Appendix. The voltage of a copper concentration cell with transference

1. The cell and the premises

The cell is

Cu (1) | CuSO₄ (m₁) ⋮ CuSO₄ (m₂) | Cu (2).

A solid bar marks an electrode surface. The dotted bar marks a free junction, a zone in which the two solutions touch and interdiffuse with no membrane between them. The molality m is the amount of CuSO₄ per unit mass of water, and the concentration c is the amount per unit volume of solution. The coordinate x runs from electrode 1 at x₁ to electrode 2 at x₂. A prime denotes ∂/∂x, and fluxes and currents count as positive toward increasing x. The indexes 0, + and − denote water, Cu²⁺ and SO₄²⁻; R is the gas constant and F the Faraday constant. The quantity sought is ΔE = E₂ − E₁, the electric potential of copper 2 minus that of copper 1.

The derivation rests on six premises.

P1. The temperature T and the pressure are uniform. The composition varies in space along x alone. There is no magnetic field and no body force other than the electric one.

P2. The solution consists of water and the two ionic constituents Cu²⁺ and SO₄²⁻, which may be free or bound in neutral pairs. The acid-free bath is thus modelled without H⁺, HSO₄⁻, Cu⁺, hydrolysis products or additives.

P3. Each volume element is in local equilibrium and is stable, so that the chemical potential of the salt rises with m. Outside the double layers at the electrodes the solution is electrically neutral: the total concentrations of copper and of sulfate both equal c.

P4. The fluxes relative to the water are linear in the gradients of the electrochemical potentials. The coefficients depend on the local state and form a positive definite matrix that obeys Onsager's reciprocal relation.

P5. Both electrodes are pure copper in the same state. The single reaction at each is Cu²⁺ + 2e⁻ ⇌ Cu, and it is in equilibrium with the solution just outside the double layer, where the molality is m₁ or m₂.

P6. The circuit is open, so that no current passes through the electrodes.

2. Chemical potential of the salt

With φ the electric potential in the solution and m° = 1 mol/kg the standard molality, the electrochemical potentials of the ions are written

μ₊ = μ₊° + RT ln(mγ₊/m°) + 2Fφ,
μ₋ = μ₋° + RT ln(mγ₋/m°) − 2Fφ.   (1)

The standard terms μ₊° and μ₋° are constants at fixed temperature and pressure. Since m is the total molality, the single-ion activity coefficients γ₊ and γ₋ include the effect of pairing. One formula unit of salt holds one ion of each kind, so the chemical potential of the salt is the sum of the two expressions, and φ cancels:

μₛ = μ₊ + μ₋ = μₛ° + 2RT ln(mγ/m°).   (2)

Here μₛ° = μ₊° + μ₋°, and γ = √(γ₊γ₋) is the mean activity coefficient on the molal scale. By P1 to P3 the local state is fixed by m, so μₛ and γ are functions of m. Differentiating (2) gives

dμₛ = 2RT d ln(mγ) = 2RT Γ d ln m,   Γ = 1 + d ln γ/d ln m.   (3)

The constant m° drops out of the logarithmic differentials. The stability required in P3 means that the thermodynamic factor Γ is positive.

3. Equilibrium at the electrodes

Let μ(Cu) be the chemical potential of the metal and μₑ the electrochemical potential of its electrons. The equilibrium of P5, applied to each electrode, reads

μ(Cu) = μ₊(x₁) + 2μₑ(1),
μ(Cu) = μ₊(x₂) + 2μₑ(2).   (4)

The left sides are equal because the two metals are in the same state. For the same reason the chemical part of μₑ is equal in the two electrodes, and the electrons differ by their electrical energy: μₑ(2) − μₑ(1) = −FΔE. Subtracting the first line of (4) from the second gives 0 = μ₊(x₂) − μ₊(x₁) − 2FΔE, or

2FΔE = μ₊(x₂) − μ₊(x₁).   (5)

The cell voltage therefore measures the change in the electrochemical potential of Cu²⁺ from one end of the solution to the other. Equation (2) fixes the change in the sum μ₊ + μ₋. How that change is shared between the two ions has to be found from the transport laws in the junction.

4. Fluxes and forces

Let N₀, N₊ and N₋ be the molar fluxes in the frame of the vessel. At uniform temperature and pressure, the entropy production σ per unit volume due to the transport of matter is the sum of the products of flux and force:

Tσ = −N₀μ₀′ − N₊μ₊′ − N₋μ₋′.   (6)

Neutral pairs need no term of their own. In local equilibrium a pair has the chemical potential μ₊ + μ₋, so a pair flux Nₚ contributes −Nₚ(μ₊′ + μ₋′), which is the same as adding Nₚ to the flux of each free ion. From here on N₊ and N₋ are these total fluxes of copper and of sulfate.

The three forces in (6) are not independent. With c₀ the concentration of water, the Gibbs–Duhem relation for a neutral solution at fixed temperature and pressure is

c₀μ₀′ + c(μ₊′ + μ₋′) = 0.   (7)

Define the velocity of the water by v₀ = N₀/c₀. By (7), the first term of (6) equals cv₀(μ₊′ + μ₋′). Joining it to the other two terms gives

Tσ = −J₊μ₊′ − J₋μ₋′,   J₊ = N₊ − cv₀,   J₋ = N₋ − cv₀.   (8)

Two independent forces remain, and the fluxes that belong to them are the fluxes relative to the water. The current density is 2F(N₊ − N₋). The pair flux and the term cv₀ both cancel in this difference, so

i = 2F(J₊ − J₋).   (9)

By P4 the fluxes and forces of (8) are related by

J₊ = −L₊₊μ₊′ − L₊₋μ₋′,
J₋ = −L₋₊μ₊′ − L₋₋μ₋′,   (10)

with L₊₋ = L₋₊. The cross coefficients describe the flux of one constituent driven by the force on the other. They are kept throughout, so the solution need not be dilute. The two are written separately until Section 6, where their equality is used.

5. Conductivity and transference numbers

The transference numbers are defined by passing a current through a solution of uniform composition. In such a solution μₛ′ = 0, so that μ₋′ = −μ₊′, and (10) becomes

J₊ = −(L₊₊ − L₊₋)μ₊′,
J₋ = (L₋₋ − L₋₊)μ₊′.   (11)

Inserting these fluxes in (9) gives

i = −2FKμ₊′,   K = L₊₊ − L₊₋ − L₋₊ + L₋₋.   (12)

K is the quadratic form of the coefficient matrix for the vector (1, −1), and is positive by P4. At uniform composition (1) gives μ₊′ = 2Fφ′. Equation (12) is then Ohm's law, i = −κφ′, with the conductivity κ = 4F²K.

The transference number of a constituent is the fraction of the current that it carries relative to the water. From (11) and (12),

t₊ = 2FJ₊/i = (L₊₊ − L₊₋)/K,
t₋ = −2FJ₋/i = (L₋₋ − L₋₊)/K,   (13)

and the definition of K shows that t₊ + t₋ = 1. These are the Hittorf transference numbers. They are built from the coefficients of (10) and are therefore functions of m. At a point of the junction where the molality is m, they have the same values as in a uniform solution of that molality.

The reference to the water is part of the definition. If the sulfate flux were referred to another velocity w, the fraction would be −2F(N₋ − cw)/i = t₋ + 2Fc(w − v₀)/i. A transference number defined in that way has to be reduced by the last term before it is used below.

6. Transport in the junction

Now let the composition vary with x. Substituting (10) in (9) gives

i/(2F) = −(L₊₊ − L₋₊)μ₊′ + (L₋₋ − L₊₋)μ₋′.

By (2), μ₋′ = μₛ′ − μ₊′. Eliminating μ₋′ and collecting the terms in μ₊′ leads to

i/(2F) = −Kμ₊′ + (L₋₋ − L₊₋)μₛ′.   (14)

The bracket in (14) contains L₊₋, whereas the numerator of t₋ in (13) contains L₋₊. Onsager's relation makes the two equal, so the bracket is Kt₋. This step connects the current driven by a gradient of composition with the transport of sulfate driven by a current. Dividing (14) by K and using κ = 4F²K gives

μ₊′ = t₋μₛ′ − 2Fi/κ.   (15)

The fluxes follow by substituting back. The first line of (10) can be written J₊ = −Kt₊μ₊′ − L₊₋μₛ′. Inserting (15), and then using J₋ = J₊ − i/(2F), one finds

J₊ = t₊i/(2F) − Lₛμₛ′,
J₋ = −t₋i/(2F) − Lₛμₛ′,   (16)

where Lₛ = Kt₊t₋ + L₊₋ = (L₊₊L₋₋ − L₊₋²)/K. The numerator is the determinant of a positive definite matrix, so Lₛ is positive. Each flux is the sum of a migration term, proportional to the current, and a diffusion term that is common to both constituents.

Equation (8) can be rearranged to Tσ = −(J₊ − J₋)μ₊′ − J₋μₛ′. When (9), (15) and (16) are inserted, the two terms in the product iμₛ′ cancel, leaving

Tσ = i²/κ + Lₛ(μₛ′)².   (17)

The junction thus produces entropy even at zero current, because salt diffuses through it. The premises require equilibrium within each volume element and at the electrodes, and they allow this dissipation between them.

7. The cell voltage

A neutral solution accumulates no charge, so conservation of charge gives i′ = 0. By P6 the current vanishes at the electrodes, and hence it vanishes at every x. Copper and sulfate then diffuse with equal fluxes, J₊ = J₋ = −Lₛμₛ′, and (15) reduces to

μ₊′ = t₋μₛ′.   (18)

The remainder of the gradient falls on the sulfate: μ₋′ = t₊μₛ′. The constituent with the smaller transference number takes the larger share of the driving force, which keeps the two fluxes equal.

Integrating (18) from x₁ to x₂ at a given instant and inserting the result in (5) gives

2FΔE = ∫ t₋μₛ′ dx = ∫₁² t₋ dμₛ,   (19)

where ∫₁² runs from the composition of solution 1 to that of solution 2. With dμₛ from (3),

E₂ − E₁ = (RT/F) ∫₁² t₋ d ln(mγ).   (20)

This is the voltage of the cell under premises P1 to P6, with t₋ the sulfate transference number relative to the water and γ the mean molal activity coefficient. The prefactor is RT/F because the factor 2 in (3), which counts the ions in a formula unit, cancels the factor 2 in (5), which counts the electrons in the electrode reaction.

8. Consequences

Independence of the profile. Define H(m) as an antiderivative of t₋Γ/m with respect to m. By (3), the integrand t₋μₛ′ in (19) equals 2RT ∂H/∂x for any profile m(x), monotonic or not. Therefore

ΔE = (RT/F)[H(m₂) − H(m₁)].   (21)

Neither the width nor the shape of the junction enters. As diffusion broadens the junction, the voltage stays constant for as long as the molalities at the two electrodes are unchanged. Differentiating (21) at fixed m₁ gives

∂ΔE/∂ln m₂ = (RT/F) t₋(m₂) Γ(m₂).   (22)

The slope of the voltage against ln m₂ thus yields the product t₋Γ, and either factor follows when the other is known.

Sign and bounds. Since Γ is positive, ln(mγ) rises with m. The mean value theorem for integrals then turns (20) into

ΔE = (RT/F) ⟨t₋⟩ ln[m₂γ₂/(m₁γ₁)],   (23)

where γ₁ and γ₂ are the mean activity coefficients of the two solutions. The weighted mean ⟨t₋⟩ lies between the least and the greatest value of t₋ in the interval. If t₋ is positive there, the electrode in the more concentrated solution is the positive one.

Energy balance. Take t₋ constant and let a small charge 2Fn pass through the solution from electrode 1 to electrode 2. Electrode 1 releases an amount n of Cu²⁺. The migration terms of (16) remove t₊n of copper from solution 1 and bring t₋n of sulfate into it. Solution 1 therefore gains t₋n of CuSO₄, and solution 2, where copper is deposited, loses the same amount. This transfer lowers the Gibbs energy by t₋n[μₛ(m₂) − μₛ(m₁)]. By (19) that decrease equals 2FnΔE, the electrical work of the charge at the open-circuit voltage. The sulfate transference number appears in (20) because it is the amount of salt moved between the solutions per mole of copper deposited.

Electrode and junction parts. The potential φ in (1) depends on a convention. For any function f(m), adding f to φ while subtracting 2Ff/(RT) from ln γ₊ and adding it to ln γ₋ leaves μ₊, μ₋ and γ unchanged. Adopt the convention γ₊ = γ₋ = γ. Then (1) and (2) give μ₊′ = μₛ′/2 + 2Fφ′, and (18) gives 2Fφ′ = (t₋ − 1/2)μₛ′. Since t₋ − 1/2 = (t₋ − t₊)/2, the potential difference across the junction is

Δφ = φ(x₂) − φ(x₁) = (RT/(2F)) ∫₁² (t₋ − t₊) d ln(mγ).   (24)

Subtracting (24) from (20) and using t₊ + t₋ = 1 leaves the difference of the two Nernst terms,

ΔE − Δφ = (RT/(2F)) ln[m₂γ₂/(m₁γ₁)].   (25)

Another convention would shift the two parts by equal and opposite amounts. Their sum (20) is unaffected.

Ideal solution with uncoupled ions. Set γ = 1, L₊₋ = 0, L₊₊ = D₊c/(RT) and L₋₋ = D₋c/(RT), with constant ionic diffusion coefficients D₊ and D₋. Equation (13) gives t₋ = D₋/(D₊ + D₋), and (20) becomes

ΔE = (RT/F) [D₋/(D₊ + D₋)] ln(m₂/m₁).   (26)

For D₊ = D₋ the junction part (24) vanishes, and (26) is the Nernst difference for a divalent ion.

9. Numerical illustration: fresh feed against depleted solution

Let solution 2 be a fresh acid-free feed with c₂ = 0.8 mol/L and solution 1 a depleted solution with c₁ = 0.4 mol/L. The temperature is 298 K, so that RT/F = 25.68 mV. The solution is represented by a model 2:2 electrolyte. Its six parameters, introduced below, are assumed round values, and the resulting voltages are those of the model.

The concentrations must first be converted to molalities. Assume a water density ρ₀ = 1000 kg/m³ and a constant partial molar volume of the salt Vₛ = 10 cm³/mol. In unit volume of solution the salt takes up the fraction cVₛ and the water has the mass ρ₀(1 − cVₛ), so

m = c/[ρ₀(1 − cVₛ)].   (27)

With the charge number z = 2 of both ions, the stoichiometric ionic strength is I = (z²m + z²m)/2 = z²m. In terms of the variable s = √(I/m°), the model takes

ln γ = −z²As/(1 + Bs),   t₋ = a + bs,   (28)

with the assumed values A = 1.2, B = 1.0, a = 0.60 and b = 0.06. Because d ln m = 2 ds/s, the thermodynamic factor is

Γ = 1 − 2As/(1 + Bs)².   (29)

The inequality (1 + Bs)² ≥ 4Bs gives Γ ≥ 1 − A/(2B) = 0.40, so the model meets the stability condition of P3. Equations (27) to (29) give the following end states.

Depleted solution: m₁ = 0.4016 mol/kg, s₁ = 1.267, γ₁ = 0.0684, Γ = 0.408, t₋ = 0.676.

Fresh feed: m₂ = 0.8065 mol/kg, s₂ = 1.796, γ₂ = 0.0458, Γ = 0.449, t₋ = 0.708.

With (28), the integrand of (20) is

t₋ d ln(mγ) = (a + bs)[2/s − z²A/(1 + Bs)²] ds.

The first term in the square bracket contributes 2a ln s + 2bs to the integral. For the second, write a + bs = (a − b/B) + (b/B)(1 + Bs), which splits it into a multiple of 1/(1 + Bs)² and a multiple of 1/(1 + Bs). The function H of (21), expressed in s, is then

H = 2a ln s + 2bs + (z²A/B)(a − b/B)/(1 + Bs) − (z²Ab/B²) ln(1 + Bs).   (30)

Its values are 1.3439 in the depleted solution and 1.5491 in the feed. By (21),

E₂ − E₁ = 5.27 mV.

Numerical integration of (18) along the non-monotonic profile m = m₁ + (m₂ − m₁)[ξ + (1/2) sin(2πξ)], with ξ = (x − x₁)/(x₂ − x₁), gives the same 5.27 mV, as (21) requires.

The logarithm of the activity ratio is ln[m₂γ₂/(m₁γ₁)] = 0.297. Inserting the two end values of t₋ in (23) bounds the voltage between 5.16 and 5.40 mV, and the computed voltage corresponds to ⟨t₋⟩ = 0.691. In the convention γ₊ = γ₋, the Nernst terms (25) supply 3.81 mV and the junction (24) supplies 1.46 mV. The junction part is positive because t₋ exceeds t₊ throughout the interval: the field in the junction points toward the depleted side, where it speeds the arrival of copper and retards that of sulfate until their fluxes match.

The molalities of the two solutions stand in the ratio 2.01, but γ falls with rising molality, and the products mγ stand in the smaller ratio 1.35. Setting γ = 1 with the same t₋, which means A = 0 in (30), would give 12.4 mV, or 2.35 times the voltage of the full model. With the activity coefficient and the transference number of (28) both included, the copper in the fresh feed is 5.27 mV positive of the copper in the depleted solution.

The cell voltage E₂ − E₁ is plotted against the feed concentration c₂ at fixed c₁ = 0.4 mol/L and T = 298 K, together with its two parts in the convention γ₊ = γ₋; the vertical line marks the fresh feed of this example. Both parts grow with c₂, and the Nernst terms (25) supply more than the junction (24) throughout. Setting γ = 1 with the same t₋ gives more than twice the voltage of the full model over the whole range shown.

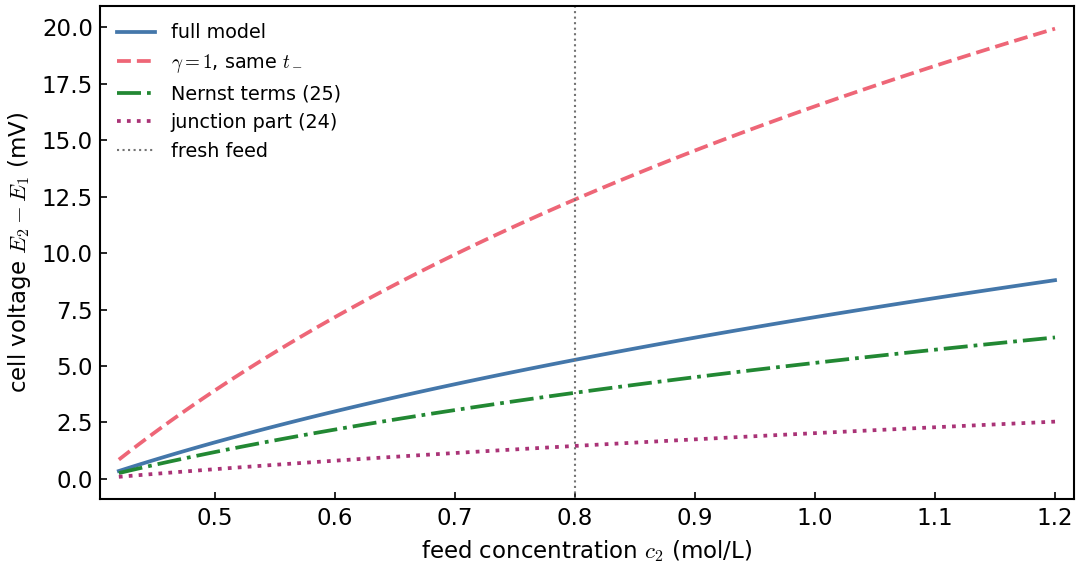

